# Sizing a pad for a bidirectional amplifier

**Problem.** An idealised circulator-coupled booster has matched ports, perfect isolation, and transmission coefficients $S_{21}=4$ and $S_{12}=0.5$, so $P=|S_{12}S_{21}|=2$. At the carrier, the loop phase is zero and the terminations are resistive. What matched attenuator stops oscillation with termination pair A, and at which port should it go? What attenuation protects against every passive pair?

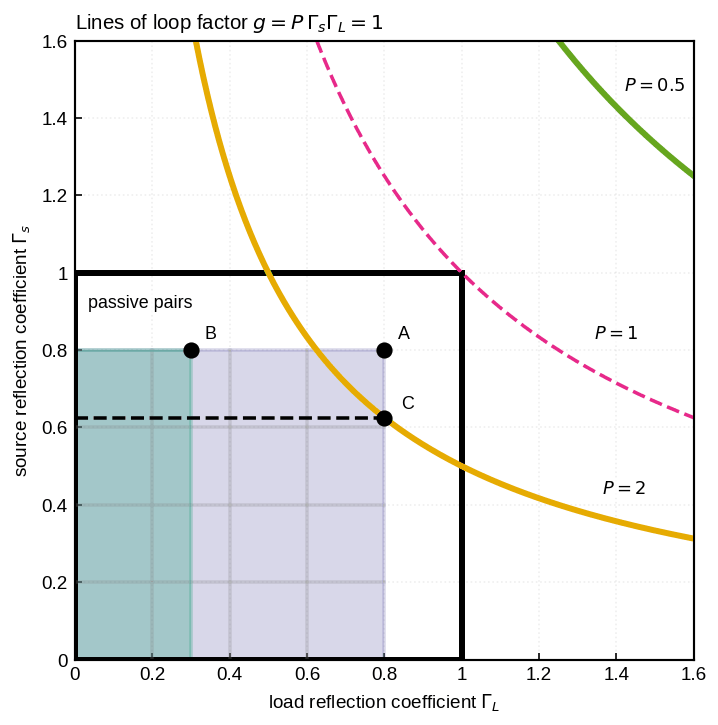

**Law.** One trip round the loop multiplies the wave by $g=P\,\Gamma_s\Gamma_L$. With the booster's one-pole filter and loop delay, $g>1$ gives growth and $0<g<1$ gives decay. The product $\Gamma_s\Gamma_L$ is the area of the rectangle between the origin and the operating point, so the threshold is an area of $1/P$, whatever the rectangle's shape.

**Pair A.** Each full grid cell has area $0.04$. The yellow curve therefore allows $0.5/0.04=12.5$ cells. The rectangle under A holds 16, so

$$g=\frac{16}{12.5}=1.28 .$$

A pad at the source port moves A straight down, and the threshold is reached at C. A pad at the load port moves A left, to the same curve. Either way the area must shrink by the same factor. The wave crosses the pad twice, so a one-way attenuation of $L$ dB multiplies the reflection coefficient by $10^{-L/10}$:

$$L>10\log_{10}1.28=1.07\ \text{dB}.$$

The port is immaterial, and splitting the pad between the ports leaves the required total unchanged. (The pad must not alter the match.)

**Every passive pair.** The worst case is the upper right corner of the black square, where the area is 1 and $g=P$. The total attenuation must exceed

$$L=10\log_{10}2=3.01\ \text{dB}.$$

Counted as part of the amplifier, this pad instead lowers $P$ and carries the yellow curve outward to the dashed magenta one, which touches the square only at that corner.

The Rollett factor is a poor guide to this design. For matched ports it is $K=\tfrac12(P+1/P)$, so it *falls* from 1.25 to 1 as the pad brings the booster to the edge of safety. Another 3.01 dB takes the threshold to the green curve, well clear of the square, and returns $K$ to 1.25.

**Now use it.** The forward gain is raised by 6.02 dB, doubling $S_{21}$; the phases and terminations stay the same. Without drawing a new curve, decide whether pair B oscillates, and find the pad that pair A now needs.

*Answer.* With $P=4$ the allowance halves to 6.25 cells. Count the cells under B, taking the cut column as half cells: the rectangle fits with a quarter of a cell to spare, so B still decays, barely. Pair A has $g=16/6.25=2.56$ and needs more than $10\log_{10}2.56=4.08$ dB. Each decibel of added forward gain costs half a decibel of pad.